# Dynamical detuning of Rabi oscillations with an adiabatic functional

## Problem

Two electrons share one Kohn–Sham orbital in a system with a centre of inversion. A monochromatic field drives the transition to a second orbital, and exchange and correlation are treated in the adiabatic local-density approximation (ALDA).

(a) Reduce the time-dependent Kohn–Sham (TDKS) equation to equations for a population and a phase.

(b) Expand the interaction energy and find the linear-response resonance.

(c) Show that averaging over the optical period leaves a level shift proportional to the excited population, and find its coefficient.

(d) Find a conserved quantity and a closed equation for the population.

(e) Find the maximum population and the period for driving on the linear-response resonance.

(f) Decide whether another fixed driving frequency gives complete inversion.

(g) Evaluate the results for a model of Na₂ driven at its first bright line.

## Conventions and premises

Hartree atomic units are used in parts (a) to (f), so energies and angular frequencies have the same unit. The electron density is $\rho$, and the letter $n$ is reserved for the population of the excited orbital. The electron has charge $-1$, so a field $F\cos\omega t$ along $z$ gives it the potential energy $Fz\cos\omega t$ in the dipole approximation.

**P1. System.** The nuclei are fixed, and the external potential is invariant under $\mathbf r\to-\mathbf r$. Two electrons of opposite spin occupy the normalised orbital $\varphi(\mathbf r,t)$, so that $\rho=2|\varphi|^2$. At $t=0$ the system is in its Kohn–Sham ground state, of density $\rho_0$. The field has constant amplitude $F>0$ for $t\ge0$.

**P2. Adiabatic functional.** The Hartree–exchange–correlation potential is $v_{\rm Hxc}[\rho]=\delta E_{\rm Hxc}/\delta\rho$, evaluated at the instantaneous density, with

$$E_{\rm Hxc}[\rho]=\frac12\iint\frac{\rho(\mathbf r)\rho(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r'+\int e_{\rm xc}(\rho(\mathbf r))\,d^3r .$$

Here $e_{\rm xc}$ is the exchange–correlation energy per volume of the uniform electron gas. We assume that it may be expanded about $\rho_0$ under the integral sign and that the resulting integrals converge.

**P3. Two levels.** The orbital is confined to the span of two real orthonormal eigenfunctions of the ground-state Kohn–Sham Hamiltonian $h_0$. These are the occupied orbital $\phi_g$, which is even, and an empty orbital $\phi_e$, which is odd. Their eigenvalues are $0$ and $\omega_s>0$. The sign of $\phi_e$ is chosen so that $d=\langle\phi_g|z|\phi_e\rangle>0$, and the Rabi frequency is defined as $\Omega=Fd$.

**P4. Rotating-wave approximation.** The quantities $\Omega$ and $|\omega-\omega_s|$, and the matrix elements of the change in $v_{\rm Hxc}$, are small compared with $\omega$. They are kept to first order, by replacing the Hamiltonian function with its mean over one optical period.

**P5. Linear level shift.** The averaged interaction energy is replaced by its Taylor polynomial of second degree in $n$. This polynomial defines the model on the whole interval $0\le n\le1$.

## Solution

### (a) Equations for population and phase

The operator $h_0$ already contains $v_{\rm Hxc}[\rho_0]$. By P1 and P2 the TDKS equation is therefore

$$i\,\partial_t\varphi=\big(h_0+v_{\rm Hxc}[\rho]-v_{\rm Hxc}[\rho_0]+Fz\cos\omega t\big)\varphi . \tag{1}$$

Following P3, write $\varphi=a_g\phi_g+a_e\phi_e$. With $\delta\rho=\rho-\rho_0$, define the interaction energy per electron beyond first order,

$$W=\frac12\Big(E_{\rm Hxc}[\rho]-E_{\rm Hxc}[\rho_0]-\int v_{\rm Hxc}[\rho_0]\,\delta\rho\,d^3r\Big), \tag{2}$$

and the Hamiltonian function

$$\mathcal H=\langle\varphi|h_0+Fz\cos\omega t|\varphi\rangle+W .$$

Since $\partial\rho/\partial a_j^*=2\phi_j\varphi$ for $j=g,e$, the chain rule gives

$$\frac{\partial W}{\partial a_j^*}=\int\phi_j\,\big(v_{\rm Hxc}[\rho]-v_{\rm Hxc}[\rho_0]\big)\,\varphi\,d^3r .$$

The projection of (1) on $\phi_j$ is thus $i\dot a_j=\partial\mathcal H/\partial a_j^*$. Adiabaticity enters at this step: the potential is the derivative of a functional of the present density, so $W$ is an ordinary function of the present amplitudes.

Put $a_j=\sqrt{n_j}\,e^{-i\chi_j}$. The chain rule, the equation for $\dot a_j$ and its complex conjugate give

$$\frac{\partial\mathcal H}{\partial\chi_j}=-\big(a_j\dot a_j^*+a_j^*\dot a_j\big)=-\dot n_j,\qquad \frac{\partial\mathcal H}{\partial n_j}=\frac{i\big(a_j^*\dot a_j-a_j\dot a_j^*\big)}{2n_j}=\dot\chi_j .$$

A common phase of the two amplitudes drops out of $\mathcal H$, so $n_g+n_e=1$ is conserved. Set $n_e=n$, $n_g=1-n$ and $\chi=\chi_e-\chi_g$. A derivative with respect to $n$ at fixed norm is $\partial/\partial n_e-\partial/\partial n_g$, and hence

$$\dot n=-\frac{\partial\mathcal H}{\partial\chi},\qquad \dot\chi=\frac{\partial\mathcal H}{\partial n}. \tag{3}$$

These are Hamilton's equations with coordinate $\chi$ and momentum $n$. The excited orbital holds $2n$ electrons, and complete inversion means $n=1$.

Introduce the real part of the coherence,

$$x=\operatorname{Re}(a_g^*a_e)=\sqrt{n(1-n)}\,\cos\chi .$$

The diagonal elements of $z$ vanish by parity, so $\langle\varphi|z|\varphi\rangle=2dx$. The density change and the Hamiltonian function are

$$\delta\rho=2n\,u+4x\,w,\qquad u=\phi_e^2-\phi_g^2,\qquad w=\phi_g\phi_e, \tag{4}$$

$$\mathcal H=\omega_s n+W(n,x)+2\Omega\,x\cos\omega t . \tag{5}$$

The first term of $\delta\rho$ follows the population. The second is the transition density, which oscillates with the phase $\chi$.

### (b) Interaction energy and linear response

The function $u$ is even and $w$ is odd. Inversion therefore turns the density belonging to $(n,x)$ into the density belonging to $(n,-x)$. It leaves $E_{\rm Hxc}$ and $v_{\rm Hxc}[\rho_0]$ unchanged, so $W$ is even in $x$.

The subtractions in (2) remove the terms of order zero and one in $\delta\rho$. The Hartree energy is quadratic and contributes to the second order alone. With primes on $e_{\rm xc}$ denoting derivatives at $\rho_0(\mathbf r)$,

$$W=\frac14\iint\delta\rho\,f\,\delta\rho\,d^3r\,d^3r'+\frac1{12}\int e_{\rm xc}'''\,\delta\rho^3\,d^3r+\frac1{48}\int e_{\rm xc}''''\,\delta\rho^4\,d^3r+\dots,$$

where the ALDA kernel, including its Hartree part, is

$$f(\mathbf r,\mathbf r')=\frac1{|\mathbf r-\mathbf r'|}+e_{\rm xc}''\,\delta(\mathbf r-\mathbf r') .$$

Because $x$ is of order $\sqrt n$, the terms even in $x$ through order $n^2$ are $x^2$, $n^2$, $nx^2$ and $x^4$. The third and fourth derivatives of $e_{\rm xc}$ are therefore needed at this order. Define

$$\kappa=\iint w\,f\,w\,d^3r\,d^3r',\qquad J=\iint u\,f\,u\,d^3r\,d^3r',$$

$$M_3=\int e_{\rm xc}'''\,u\,w^2\,d^3r,\qquad M_4=\int e_{\rm xc}''''\,w^4\,d^3r .$$

Now insert (4). The quadratic term gives $\tfrac14[J\,(2n)^2+\kappa\,(4x)^2]$. The cubic term gives $\tfrac1{12}\cdot3\,(2n)(4x)^2M_3$, and the quartic term gives $\tfrac1{48}(4x)^4M_4$. Together,

$$W=4\kappa x^2+Jn^2+8M_3\,nx^2+\tfrac{16}{3}M_4\,x^4+O(n^3). \tag{6}$$

For the linear response, use the variables $q=\sqrt{2n}\cos\chi$ and $p=-\sqrt{2n}\sin\chi$. They are canonical, since

$$\frac{\partial q}{\partial\chi}\frac{\partial p}{\partial n}-\frac{\partial q}{\partial n}\frac{\partial p}{\partial\chi}=\sin^2\chi+\cos^2\chi=1 .$$

We have $n=(q^2+p^2)/2$ and, to lowest order, $x=q/\sqrt2$. The part of (5) that produces linear equations of motion is

$$\mathcal H_{\rm lin}=\tfrac12\omega_s\,(q^2+p^2)+2\kappa q^2+\sqrt2\,\Omega\,q\cos\omega t .$$

It gives $\dot q=\omega_sp$ and $\dot p=-(\omega_s+4\kappa)q-\sqrt2\,\Omega\cos\omega t$. Eliminating $p$,

$$\ddot q+\omega_{\rm LR}^2\,q=-\sqrt2\,\omega_s\Omega\cos\omega t,\qquad \omega_{\rm LR}^2=\omega_s(\omega_s+4\kappa). \tag{7}$$

The induced dipole moment is $-\int z\,\delta\rho\,d^3r=-4dx$, which is proportional to $q$ in this order. The polarisability thus has its pole at $\omega_{\rm LR}$. To first order in $\kappa$ the pole lies at

$$\omega_0=\omega_s+2\kappa . \tag{8}$$

From $\omega_0^2-\omega_{\rm LR}^2=4\kappa^2$ we get $\omega_0-\omega_{\rm LR}=4\kappa^2/(\omega_0+\omega_{\rm LR})$. This difference is of second order in $\kappa$ and is dropped under P4. Driving on the linear-response resonance therefore means $\omega=\omega_0$ in what follows.

### (c) The averaged model

Define the phase relative to the field, $\theta=\chi-\omega t$. Since $\dot\theta=\dot\chi-\omega$, the pair $(\theta,n)$ obeys equations of the form (3) with the Hamiltonian function $\mathcal H-\omega n$. Under P4 this function is averaged over one period $2\pi/\omega$ at fixed $n$ and $\theta$.

For the driving term, the identity

$$2\cos(\theta+\omega t)\cos\omega t=\cos\theta+\cos(\theta+2\omega t)$$

shows that the mean is $\Omega\sqrt{n(1-n)}\cos\theta$.

For the interaction term, the means of $\cos^2\chi$ and $\cos^4\chi$ are $1/2$ and $3/8$. The mean of $W$ over a full cycle of $\chi$ does not depend on $\theta$; call it $G(n)$. From (6),

$$G(n)=2\kappa n(1-n)+Jn^2+4M_3\,n^2(1-n)+2M_4\,n^2(1-n)^2+O(n^3).$$

Collecting powers of $n$ gives

$$G(n)=2\kappa n+\tfrac12\lambda n^2+O(n^3), \tag{9}$$

$$\lambda=2\,(L-2\kappa),\qquad L=J+4M_3+2M_4 . \tag{10}$$

With P5 and the detuning $\Delta=\omega_0-\omega$, the averaged Hamiltonian function becomes

$$\boxed{\;\bar H=\Delta\,n+\tfrac12\lambda n^2+\Omega\sqrt{n(1-n)}\,\cos\theta\;} \tag{11}$$

and the equations of motion are

$$\dot n=\Omega\sqrt{n(1-n)}\,\sin\theta,\qquad \dot\theta=\Delta+\lambda n+\frac{\Omega\,(1-2n)}{2\sqrt{n(1-n)}}\cos\theta . \tag{12}$$

Without the field, the phase $\chi$ advances at the rate $\omega_s+G'(n)=\omega_0+\lambda n$. The transition frequency thus moves with the population, and a field of fixed frequency sees the instantaneous detuning

$$D(n)=\Delta+\lambda n .$$

This is the dynamical detuning. By (10), its coefficient has two sources. The term in $\kappa$ arises because the mean square of the transition density is proportional to $n(1-n)$ and not to $n$. The term in $L$ arises from the redistribution of charge between the orbitals and from the higher derivatives of $e_{\rm xc}$. The integrals in $L$ are absent from (7), so the position of the linear-response line does not determine $\lambda$.

### (d) Conserved quantity and equation for the population

The phase $\theta$ is undefined at the starting point $n=0$, so we pass to variables that are regular there. Take amplitudes $c_g$, $c_e$ with $|c_e|^2=n$ and $c_g^*c_e=\sqrt{n(1-n)}\,e^{-i\theta}$. The last term of (11) is then $\tfrac12\Omega\,(c_g^*c_e+c_e^*c_g)$. By the correspondence established in (a), equations (12) are equivalent to

$$i\frac{d}{dt}\begin{pmatrix}c_g\\c_e\end{pmatrix}=\begin{pmatrix}0&\Omega/2\\ \Omega/2&\Delta+\lambda n\end{pmatrix}\begin{pmatrix}c_g\\c_e\end{pmatrix}. \tag{13}$$

This is a two-level TDKS equation with coupling $\Omega/2$ and level shift $\lambda n$.

Define $X=2\sqrt{n(1-n)}\cos\theta$ and $Y=2\sqrt{n(1-n)}\sin\theta$, so that $X+iY=2c_gc_e^*$. Differentiating this product and $|c_e|^2$ with (13) gives

$$\dot n=\tfrac12\Omega Y,\qquad \dot X=-DY,\qquad \dot Y=DX+\Omega\,(1-2n). \tag{14}$$

By their definition the variables also satisfy

$$X^2+Y^2=4n(1-n). \tag{15}$$

In these variables $\bar H=\Delta n+\tfrac12\lambda n^2+\tfrac12\Omega X$, and (14) yields

$$\frac{d\bar H}{dt}=D\,\dot n+\tfrac12\Omega\,\dot X=\tfrac12\Omega DY-\tfrac12\Omega DY=0 .$$

So $\bar H$ is conserved. It contains $\lambda n^2/2$, the integral of the level shift over the population. The expectation value of the matrix in (13) contains $\lambda n^2$ instead; it equals $\bar H+\lambda n^2/2$ and changes with $n$.

The initial state has $n=X=Y=0$, so $\bar H=0$ at all later times:

$$\Delta\,n+\tfrac12\lambda n^2+\Omega\sqrt{n(1-n)}\,\cos\theta=0 . \tag{16}$$

This fixes $\tfrac12\Omega X=-(\Delta n+\tfrac12\lambda n^2)$. Square the first equation of (14) and eliminate $Y^2$ with (15):

$$\dot n^2=P(n),\qquad P(n)=\Omega^2\,n(1-n)-\big(\Delta n+\tfrac12\lambda n^2\big)^2 . \tag{17}$$

Differentiating the first equation of (14) and using the third gives

$$\ddot n=\tfrac12\Omega^2(1-2n)-(\Delta+\lambda n)\big(\Delta n+\tfrac12\lambda n^2\big)=\tfrac12P'(n). \tag{18}$$

These two equations determine the motion. At $t=0$ we have $\dot n=0$ and $\ddot n=\Omega^2/2>0$, so the population begins to rise. It continues with $\dot n=+\sqrt{P}$ up to the first positive zero of $P$.

If that zero is simple, $\int dn/\sqrt P$ converges, and the zero is reached in a finite time. There $\ddot n=P'/2<0$, so the population turns back. Equation (18) is invariant under time reversal, so $n$ retraces its path to zero and the motion is periodic. If the zero is double, the integral diverges and $n$ approaches it as $t\to\infty$.

For a fixed splitting on resonance, $\lambda=\Delta=0$, equation (18) reads $\ddot n=\tfrac12\Omega^2(1-2n)$. Its solution is

$$n(t)=\sin^2(\Omega t/2). \tag{19}$$

This is the Rabi oscillation, with complete inversion at $t=\pi/\Omega$ and period $2\pi/\Omega$.

### (e) Driving on the linear-response resonance

**Maximum population.** Set $\Delta=0$ and $\gamma=\lambda/\Omega$. Then (17) becomes

$$P(n)=\tfrac14\Omega^2\,n\,\big[\,4(1-n)-\gamma^2n^3\,\big].$$

The bracket equals $4$ at $n=0$ and $-\gamma^2$ at $n=1$. Its derivative, $-4-3\gamma^2n^2$, is negative throughout. For $\gamma\neq0$ it therefore has a single real zero, which is simple and lies strictly between $0$ and $1$. By (d), this zero is reached and is the maximum population $n_m$:

$$\boxed{\;\Big(\frac{\lambda}{\Omega}\Big)^2n_m^3=4\,(1-n_m)\;} \tag{20}$$

**Under P1 to P5, the inversion on the linear-response resonance is incomplete for every $\lambda\ne0$.** The maximum is independent of the sign of $\lambda$. It falls as $|\gamma|$ grows, because $\gamma^2=4(1-n_m)/n_m^3$ is a decreasing function of $n_m$. It equals $1/2$ at $|\gamma|=4$.

The mechanism can be read from (16), which at $\Delta=0$ gives

$$\cos\theta=-\frac{\gamma\,n^{3/2}}{2\sqrt{1-n}} .$$

The motion starts with $\theta=\pi/2$, the phase at which the growth rate in (12) is largest for a given $n$. As the population rises, the level shift moves $\theta$ away from this value. When the phase has slipped by a quarter of a cycle, $|\cos\theta|=1$ and the growth stops. Squaring this condition reproduces (20).

**Closed form.** Substitute $n_m=A\sinh y$ with $A=4/(\sqrt3\,|\gamma|)$, so that $\gamma^2A^2=16/3$. Equation (20) becomes

$$\tfrac43A\,\big(4\sinh^3y+3\sinh y\big)=4 .$$

The expression in parentheses is $\sinh3y$. Hence $\sinh3y=3/A$, and

$$n_m=\frac{4}{\sqrt3\,|\gamma|}\,\sinh\!\Big[\frac13\operatorname{arsinh}\frac{3\sqrt3\,|\gamma|}{4}\Big]. \tag{21}$$

**Limits.** For $|\gamma|\ll1$, write (20) as $n_m=1-\gamma^2n_m^3/4$ and iterate from $n_m=1$:

$$n_m=1-\tfrac14\gamma^2+\tfrac3{16}\gamma^4+O(\gamma^6).$$

For $|\gamma|\gg1$, write it as $n_m=\eta\,(1-n_m)^{1/3}$ and iterate from $n_m=0$:

$$n_m=\eta-\tfrac13\eta^2+O(\eta^3),\qquad \eta=\Big(\frac{2\Omega}{|\lambda|}\Big)^{2/3}. \tag{22}$$

The maximum population thus vanishes as $F^{2/3}$ in a weak field. In (19), by contrast, a weaker field lengthens the oscillation and leaves its height unchanged.

**Period.** Use (20) to replace the constant $4$ in the bracket of $P$ by $\gamma^2n_m^3+4n_m$. The factor $n_m-n$ then separates:

$$P(n)=\Omega^2\,n\,(n_m-n)\,\Big[1+\tfrac14\gamma^2\big(n_m^2+n_mn+n^2\big)\Big].$$

The period is $\tau=2\int_0^{n_m}dn/\sqrt P$. With $n=n_m\sin^2\psi$ we have $dn/\sqrt{n(n_m-n)}=2\,d\psi$, and so

$$\tau=\frac4\Omega\int_0^{\pi/2}\frac{d\psi}{\sqrt{1+\tfrac14\gamma^2n_m^2\,\big(1+\sin^2\psi+\sin^4\psi\big)}} . \tag{23}$$

At $\gamma=0$ this is $2\pi/\Omega$, in agreement with (19). For $\gamma\ne0$ the integrand is less than one. The detuned oscillation is therefore faster than the Rabi oscillation as well as lower.

**What holds without P5.** If the full function $G(n)$ is kept, the averaged Hamiltonian function still has no explicit time dependence and is conserved. At $\omega=\omega_0$, equation (16) is replaced by

$$G(n)-2\kappa n+\Omega\sqrt{n(1-n)}\,\cos\theta=0 .$$

The last term vanishes at $n=1$. Complete inversion then requires $G(1)=2\kappa$, a condition on the functional and the orbitals that no choice of field amplitude can alter. For $\lambda\neq0$ and a weak field, (9) turns the condition $|\cos\theta|=1$ into $\tfrac12|\lambda|n^{3/2}[1+O(n)]=\Omega$. The leading term $n_m\simeq\eta$ of (22) therefore follows from P1 to P4.

### (f) Other driving frequencies

Return to the model (11) with arbitrary $\Delta$. Setting $n=1$ in (16) gives the necessary condition $\Delta=-\lambda/2$, that is,

$$\omega=\omega_0+\tfrac12\lambda .$$

This frequency is the mean of the transition frequency $\omega_0+\lambda n$ over $0\le n\le1$. With this choice, $\Delta n+\tfrac12\lambda n^2=-\tfrac12\lambda\,n(1-n)$, and (17) becomes

$$P(n)=n(1-n)\,\Big[\Omega^2-\tfrac14\lambda^2\,n(1-n)\Big]. \tag{24}$$

The product $n(1-n)$ has its largest value, $1/4$, at $n=1/2$. The smallest value of the bracket is therefore $\Omega^2-\lambda^2/16$, and there are three cases.

- For $|\lambda|<4\Omega$ the bracket is positive on the whole interval. The first positive zero of $P$ is the simple zero at $n=1$, which is reached in a finite time.
- For $|\lambda|=4\Omega$ there is a double zero at $n=1/2$, which the population approaches without passing it.
- For $|\lambda|>4\Omega$ there is a simple zero below $n=1/2$, at which the population turns back.

A field of fixed frequency and amplitude thus inverts the model completely if and only if

$$\omega=\omega_0+\tfrac12\lambda\qquad\text{and}\qquad|\lambda|<4\Omega . \tag{25}$$

### (g) Numerical illustration: a model of Na₂

The model is a homonuclear dimer with frozen cores and two valence electrons in a $\sigma_g$ orbital. Its first bright line is taken to be the transition to a $\sigma_u$ orbital, with the field along the molecular axis. The Kohn–Sham gap, the ALDA integrals and the transition length below are assumed parameters, so the results belong to this model and are not values for the real molecule. Ordinary units are restored: $\kappa$, $L$ and $\lambda$ are energies, $\hbar\Omega=eFd$ with $e$ the elementary charge, and $\gamma=\lambda/\hbar\Omega$.

| Assumed parameter | Value |
|---|---|
| Kohn–Sham gap $\hbar\omega_s$ | 1.9 eV |
| Kernel integral $\kappa$ | 0.05 eV |
| Combination $L=J+4M_3+2M_4$ | 0.02 eV |
| Transition length $d$ | 0.13 nm |

The field amplitude is $F$ = 0.1 V/nm.

**Resonance and couplings.** Equation (8) places the line at $\hbar\omega_0$ = 2.000 eV, and the field is tuned to it. The unaveraged pole (7) lies 2.5 meV lower. Equation (10) gives $\lambda$ = −160 meV, and the Rabi energy is $\hbar\Omega$ = 13 meV.

Among the ratios that P4 takes to be small are $2\kappa/\hbar\omega_0$ = 0.050, $|\lambda|/\hbar\omega_0$ = 0.080 and $\Omega/\omega_0$ = 0.0065. Each of these three is below one tenth.

**Maximum population.** With $|\gamma|$ = 12.31, equation (21) gives

$n_m$ = 0.2683.

Substitution in (20) gives 2.927 on the left and 2.927 on the right. The two terms of the weak-field expansion (22), with $\eta$ = 0.2978, give 0.2682.

At the turning point the transition energy has fallen by $|\lambda|n_m$ = 42.9 meV, which is 3.30 times the Rabi energy.

**Period.** Equation (23) gives $\tau$ = 134 fs, so the first maximum occurs at 66.9 fs. With a fixed splitting, (19) would give a period of 318 fs and complete inversion at 159 fs.

**Field needed for complete inversion.** The equality $|\lambda|=4\hbar\Omega$ corresponds to $F=|\lambda|/(4ed)$ = 0.308 V/nm. At that amplitude the population on the linear-response resonance would reach $1/2$. The applied amplitude is smaller, so by (25) no fixed frequency inverts the model completely at this field. Driven at its first bright line, the model dimer reaches an excited-orbital population of 0.268, less than one third, and then returns to its ground state.

The field amplitude $F$ is varied in the figure, which shows the maximum population (21) on logarithmic axes for driving at $\omega_0$, with $\lambda$ = −160 meV and $d$ = 0.13 nm held fixed. In a weak field $n_m$ follows the leading term $\eta\propto F^{2/3}$ of (22); it falls below $\eta$ as the field grows and passes $1/2$ at 0.308 V/nm. In a strong field it approaches, without reaching, the complete inversion that a fixed splitting would give at every amplitude.

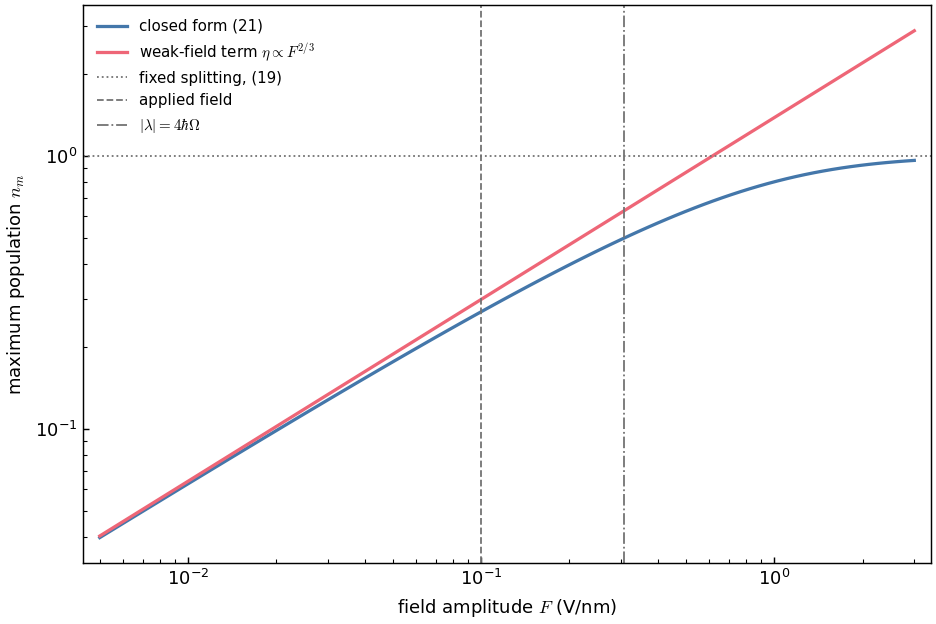

